\section*{Counting ground states on a torus: a wrong attempt and its repair}

The number of ground states of an Abelian quantum Hall fluid on a torus need not equal the denominator of its filling factor $\nu$. The attempt below equates the two for a two-component fluid, and \textbf{its answer is wrong}. At each prompt, write down your prediction before reading on.

\subsection*{Premises}

Set $\hbar=1$ and absorb the electron charge into the external potential $A$, so that one flux quantum is $2\pi$. The fluid has $r$ components and is taken to be gapped and free of quasiparticles. Its ground states are, by premise, those of the Chern--Simons Lagrangian density
\begin{equation}
\mathcal L=\frac{K_{IJ}}{4\pi}\,\epsilon^{\mu\sigma\lambda}a^I_\mu\partial_\sigma a^J_\lambda-\frac{t_I}{2\pi}\,\epsilon^{\mu\sigma\lambda}A_\mu\partial_\sigma a^I_\lambda .
\label{eq:lag}
\end{equation}
The $a^I$ are compact $U(1)$ gauge fields, $K$ is a symmetric, invertible $r\times r$ integer matrix, and $\mathbf t$ is the integer charge vector. Repeated indices are summed and $\epsilon^{0xy}=1$. The potential $A$ is static, with $A_0=0$ and uniform $B=\partial_xA_y-\partial_yA_x>0$. Component $I$ has density $b^I/2\pi$, where $b^I=\partial_xa^I_y-\partial_ya^I_x$.

Varying $a^I_0$ gives the constraint $K_{IJ}b^J=t_IB$. Integrated over a torus pierced by $N_\phi$ flux quanta, it fixes the vector $\mathbf N$ of component populations and, with $N=\mathbf t\cdot\mathbf N$, the filling factor:
\begin{equation}
K\mathbf N=\mathbf t\,N_\phi,\qquad \nu=\frac{N}{N_\phi}=\mathbf t^{T}K^{-1}\mathbf t .
\label{eq:nu}
\end{equation}

Take $N=8$ electrons and $N_\phi=24$, so that $\nu=1/3$. One model fluid with these numbers has a single component, with $t=1$ and an assumed $K=3$. The fluid whose states we want to count is a second model, with two components and the assumed matrix
\begin{equation}
K=\begin{pmatrix}5&1\\ 1&5\end{pmatrix},\qquad
\mathbf t=\begin{pmatrix}1\\1\end{pmatrix},\qquad
K^{-1}=\frac{1}{24}\begin{pmatrix}5&-1\\ -1&5\end{pmatrix}.
\label{eq:model}
\end{equation}

\medskip\noindent\textbf{Predict.} Does this second fluid fit the given electron number and flux?

\medskip\noindent It does. Since $K^{-1}\mathbf t=(1/6,1/6)^T$, equation \eqref{eq:nu} puts 4 electrons in each component and gives $\nu=1/3$.

\subsection*{The algebra of the holonomies}

Choose the gauge $a^I_0=0$ on a torus with sides $L_x$ and $L_y$, and keep the constraint. Subtract from $a^I$ a fixed static solution of the constraint. The remainder $\delta a^I$ carries no flux, so a gauge transformation makes it uniform:
\begin{equation}
\delta a^I_x=\frac{X^I}{L_x},\qquad \delta a^I_y=\frac{Y^I}{L_y}.
\end{equation}
The holonomies $X^I$ and $Y^I$ depend on time. Terms of \eqref{eq:lag} linear in $\delta a^I$ are total time derivatives. Dropping them and integrating over the torus leaves
\begin{equation}
L=\frac{K_{IJ}}{4\pi}\left(Y^I\dot X^J-X^I\dot Y^J\right)
=\frac{K_{IJ}}{2\pi}\,Y^I\dot X^J-\frac{d}{dt}\left(\frac{K_{IJ}}{4\pi}X^IY^J\right).
\label{eq:red}
\end{equation}

\medskip\noindent\textbf{Predict.} After the last term is dropped, what is the momentum conjugate to $X^J$, and what is the Hamiltonian?

\medskip\noindent The momentum is $P_J=K_{JI}Y^I/2\pi$. The Hamiltonian $P_J\dot X^J-L$ vanishes, so every physical state of \eqref{eq:red} is a ground state. Imposing $[X^I,P_J]=i\delta^I_J$ gives
\begin{equation}
[X^I,Y^J]=2\pi i\,(K^{-1})^{IJ}.
\label{eq:comm}
\end{equation}
For one component with $K=k>0$, the theory called $U(1)_k$, this reads $[X,Y]=2\pi i/k$.

A large gauge transformation, with gauge function $2\pi n^Ix/L_x$ and integers $n^I$, shifts $\mathbf X$ by $2\pi\mathbf n$; the corresponding transformation along $y$ shifts $\mathbf Y$. The Wilson loops
\begin{equation}
W_x(\mathbf l)=e^{i\mathbf l\cdot\mathbf X},\qquad W_y(\mathbf m)=e^{-i\mathbf m\cdot\mathbf Y},\qquad \mathbf l,\mathbf m\in\mathbb Z^r,
\end{equation}
are invariant under these shifts. By convention the second loop runs along $-y$. The commutator of the two exponents is the number $2\pi i\,\mathbf l^TK^{-1}\mathbf m$, so the Baker--Campbell--Hausdorff formula gives
\begin{equation}
W_x(\mathbf l)\,W_y(\mathbf m)=e^{2\pi i\,\mathbf l^TK^{-1}\mathbf m}\;W_y(\mathbf m)\,W_x(\mathbf l).
\label{eq:alg}
\end{equation}
Reversing either loop conjugates the phase.

\subsection*{The wrong attempt}

\textbf{The following argument is wrong.} Write $\nu=p/q$ in lowest terms, and let $D$ be the number of ground states on the torus.

\begin{enumerate}
\item The external field couples to the combination $t_Ia^I$. Its loops $U=W_x(\mathbf t)$ and $V=W_y(\mathbf t)$ obey $UV=e^{2\pi i\nu}VU$, by \eqref{eq:nu} and \eqref{eq:alg}.
\item Since $q\nu$ is an integer, $U^q$ and $V^q$ commute with both $U$ and $V$.
\item The loops $U$ and $V$ generate all observables. The ground space is therefore one irreducible representation of them, on which $U^q$ and $V^q$ are numbers.
\item If $U|u\rangle=u|u\rangle$, then $V^s|u\rangle$ has eigenvalue $ue^{2\pi i\nu s}$. The values $s=0,\dots,q-1$ give $q$ distinct eigenvalues, and $V^q$ returns the starting state up to a phase. These $q$ states span the representation.
\end{enumerate}

With one such pair of loops for each handle of a surface of genus $g$, the attempt concludes for the fluid \eqref{eq:model} that
\begin{equation}
D=q=3,\qquad D_g=q^{\,g}\qquad\textbf{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

Equation \eqref{eq:alg} holds for all integer vectors, including $\mathbf e_1=(1,0)^T$, which labels the loops of the first component. For these it reads
\begin{equation}
W_x(\mathbf e_1)W_y(\mathbf e_1)=\omega\,W_y(\mathbf e_1)W_x(\mathbf e_1),\qquad
\omega=\exp\left(2\pi i\,\frac{5}{24}\right).
\label{eq:e1}
\end{equation}

\medskip\noindent\textbf{Predict.} Can two unitary $3\times3$ matrices satisfy this relation? Try taking the determinant of both sides.

\medskip\noindent On a space of dimension $D$ the determinants of the two unitary loops cancel, leaving
\begin{equation}
\omega^{D}=1 .
\label{eq:det}
\end{equation}
For $D=3$, however, $\omega^3=e^{2\pi i\cdot5/8}$, which lies at a distance 1.85 from $1$ in the complex plane. No such matrices exist: the proposed ground space cannot carry the gauge-invariant operators of its own theory. Because 5 and 24 are coprime, \eqref{eq:det} requires $D$ to be a multiple of 24.

For the one-component fluid the corresponding phase is $e^{2\pi i/3}$, and three states pass the determinant check. Trying the argument on that fluid would therefore leave the slip hidden.

\subsection*{The faulty line}

\noindent\textbf{Predict.} Which of the four lines fails? Test whether $U^3$ commutes with $W_y(\mathbf e_1)$.

\medskip\noindent The faulty line is line 3. We have $U^3=W_x(3\mathbf t)$ and $3\,\mathbf t^TK^{-1}\mathbf e_1=1/2$, so \eqref{eq:alg} gives
\begin{equation}
U^3\,W_y(\mathbf e_1)=-\,W_y(\mathbf e_1)\,U^3 .
\end{equation}
Thus $U^3$ is not a number on the ground space. Moreover, $U^3$ commutes with everything built from $U$ and $V$, so $W_y(\mathbf e_1)$ is an observable that they do not generate. Line 3 replaced the matrix $K^{-1}$ by the single contraction $\mathbf t^TK^{-1}\mathbf t$.

Lines 1 and 2 are correct, and line 4 correctly finds the dimension of an irreducible representation of $U$ and $V$. A finite-dimensional ground space is a direct sum of such representations. What the attempt proves is therefore that $q$ \emph{divides} $D$.

\subsection*{The mended derivation}

Keep all the loops, and describe states by wavefunctions $\psi(\mathbf X)$. By \eqref{eq:comm}, $\mathbf Y=-2\pi i\,K^{-1}\nabla_{\mathbf X}$, so that
\begin{equation}
W_x(\mathbf l)\,\psi(\mathbf X)=e^{i\mathbf l\cdot\mathbf X}\psi(\mathbf X),\qquad
W_y(\mathbf m)\,\psi(\mathbf X)=\psi\!\left(\mathbf X-2\pi K^{-1}\mathbf m\right).
\label{eq:act}
\end{equation}

\medskip\noindent\textbf{Predict.} Which loops commute with \emph{every} other loop?

\medskip\noindent The phase in \eqref{eq:alg} equals $1$ for every integer $\mathbf m$ if and only if $K^{-1}\mathbf l$ is an integer vector. The loops sought are thus $W_x(K\mathbf n)$ and, by the same reasoning, $W_y(K\mathbf n)$, with $\mathbf n\in\mathbb Z^r$. By \eqref{eq:comm} the first shifts $\mathbf Y$ by $2\pi\mathbf n$ and the second shifts $\mathbf X$ by $2\pi\mathbf n$. They are the large gauge transformations, which we require to act on physical states as fixed phases. A constant shift of $\mathbf X$ and $\mathbf Y$ absorbs these phases, so we may impose
\begin{equation}
W_x(K\mathbf n)\,\psi=\psi,\qquad W_y(K\mathbf n)\,\psi=\psi\qquad\text{for all }\mathbf n\in\mathbb Z^r .
\label{eq:phys}
\end{equation}

\medskip\noindent\textbf{Predict.} What does each condition do to $\psi(\mathbf X)$?

\medskip\noindent The first confines $\psi$ to the points where $K\mathbf X/2\pi$ is an integer vector, that is, to $\mathbf X=2\pi K^{-1}\mathbf m$. The second makes $\psi$ periodic under $\mathbf X\to\mathbf X+2\pi\mathbf n$, so the points labelled $\mathbf m$ and $\mathbf m+K\mathbf n$ carry the same amplitude. There is one independent state $|\mathbf m\rangle$, a periodic comb of delta functions, for each class in $\mathbb Z^r/K\mathbb Z^r$. We take these states to be orthonormal. From \eqref{eq:act},
\begin{equation}
W_x(\mathbf l)|\mathbf m\rangle=e^{2\pi i\,\mathbf l^TK^{-1}\mathbf m}|\mathbf m\rangle,\qquad
W_y(\mathbf m')|\mathbf m\rangle=|\mathbf m+\mathbf m'\rangle .
\label{eq:rep}
\end{equation}
The eigenvalues of the $W_x$ distinguish all the classes, and the $W_y$ connect any class to any other. This representation is therefore irreducible.

Each class has one representative in the half-open cell spanned by the columns of $K$. Translates of this cell tile $\mathbb R^r$, and integer points have unit density, so the number of classes equals the volume of the cell:
\begin{equation}
D=|\det K| .
\end{equation}
For $U(1)_k$ this gives $k$ states, with $W_x|m\rangle=e^{2\pi im/k}|m\rangle$, $W_y|m\rangle=|m+1\rangle$ and $W_xW_y=e^{2\pi i/k}W_yW_x$, where $m$ is counted modulo $k$.

\medskip\noindent\textbf{Predict.} When a second handle is added, do the counts add or multiply?

\medskip\noindent Take a closed, connected, oriented surface of genus $g$, with the flux chosen so that the fluid has no quasiparticles. By the Riemann bilinear relations, the closed one-forms $\xi_s,\eta_s$ dual to a canonical basis of $2g$ cycles obey $\int\xi_s\wedge\eta_{s'}=\delta_{ss'}$ and $\int\xi_s\wedge\xi_{s'}=\int\eta_s\wedge\eta_{s'}=0$. Up to a gauge transformation, the flux-free remainder is $\delta a^I=\sum_s(X^I_s\xi_s+Y^I_s\eta_s)$. Its Lagrangian is
\begin{equation}
L=-\frac{K_{IJ}}{4\pi}\int\delta a^I\wedge\delta\dot a^J
=\sum_{s=1}^{g}\frac{K_{IJ}}{4\pi}\left(Y^I_s\dot X^J_s-X^I_s\dot Y^J_s\right).
\end{equation}
This is a sum of $g$ independent copies of \eqref{eq:red}, each with its own conditions \eqref{eq:phys}. The state space is their tensor product, so the counts multiply:
\begin{equation}
\boxed{D_g=|\det K|^{\,g}}
\label{eq:result}
\end{equation}

\subsection*{The size of the error}

On the torus with 8 electrons and 24 flux quanta, the one-component fluid has 3 ground states. The two-component fluid \eqref{eq:model} has $\det K=24$ of them, which satisfies \eqref{eq:det}. The wrong attempt misses 21 of these states, or 87.5\,\%, and is too small by a factor of 8. For the same $K$, each further handle multiplies the discrepancy by this factor:

\begin{center}
\begin{tabular}{cccc}
\hline
genus $g$ & wrong count $q^g$ & correct count $|\det K|^g$ & ratio\\
\hline
1 & 3 & 24 & 8\\
2 & 9 & 576 & 64\\
3 & 27 & 13824 & 512\\
\hline
\end{tabular}
\end{center}

\noindent\textbf{Predict.} Where does this factor disappear in the calculation of $\nu$?

\medskip\noindent It disappears when the fraction is reduced. With the integer adjugate matrix $\operatorname{adj}K=(\det K)K^{-1}$,
\begin{equation}
\nu=\frac{\mathbf t^T(\operatorname{adj}K)\,\mathbf t}{\det K},\qquad
\frac{D}{q}=\gcd\!\left(\mathbf t^T(\operatorname{adj}K)\,\mathbf t,\;\det K\right).
\end{equation}
The denominator of $\nu$ equals the torus degeneracy if and only if this greatest common divisor is $1$. For $U(1)_k$ with $t=1$ the numerator is $1$ and nothing cancels. For \eqref{eq:model} the unreduced fraction is $8/24$.

The correct count $|\det K|$ lies above the denominator $q$ until the off-diagonal entry $K_{12}$ reaches 4, where both equal 9. The plot compares them for the fluids with integer $K_{12}$ from 0 to 4, keeping the diagonal entries at 5 and $\mathbf t=(1,1)^T$, so that $\nu=2/(5+K_{12})$. Only for the last of these fluids does nothing cancel in the unreduced fraction, so only there would the wrong attempt happen to give the right number.

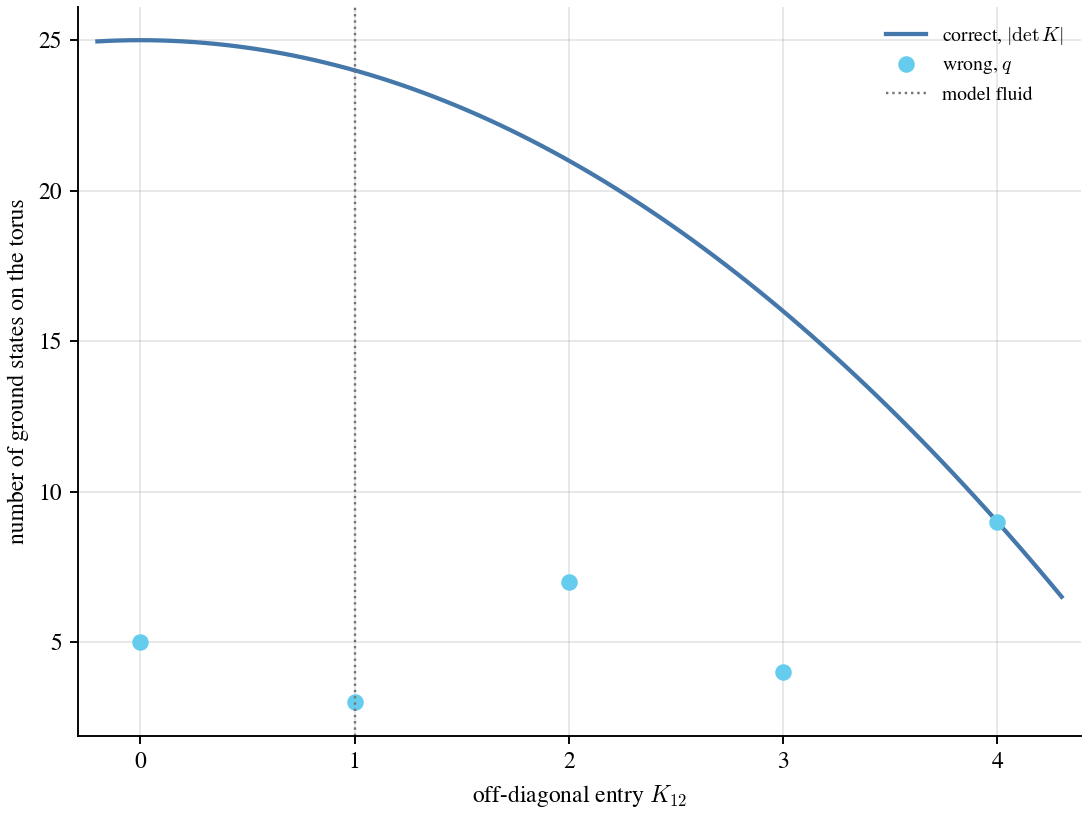

\medskip\noindent\textbf{Predict.} The attempt found one triplet of $U$ and $V$. Can you construct all 8?

\medskip\noindent The first column of $K$ identifies $(0,1)^T$ with $-5\,\mathbf e_1$. Each class is then represented by $j\mathbf e_1$, with $j=m_1-5m_2$ counted modulo 24, and \eqref{eq:rep} becomes
\begin{equation}
U|j\rangle=e^{2\pi ij/6}|j\rangle,\qquad V|j\rangle=|j-4\rangle .
\end{equation}
Repeated action of $V$ divides the basis into four orbits of six states. Within each orbit the combinations $|j\rangle\pm|j+12\rangle$ are eigenstates of $U$ with $V^3=\pm1$, and each sign gives one triplet. Four orbits with two signs each make 8 triplets, which account for all 24 states.

\medskip\noindent\textbf{Predict.} Here $D$ equals $N_\phi$. Does $D$ double if the electron number and the flux are both doubled?

\medskip\noindent It does not, because \eqref{eq:result} contains neither number. With 16 electrons and 48 flux quanta, equation \eqref{eq:nu} puts 8 electrons in each component. The matrix $K$ is unchanged, so the fluid still has $\nu=1/3$ and 24 ground states on the torus.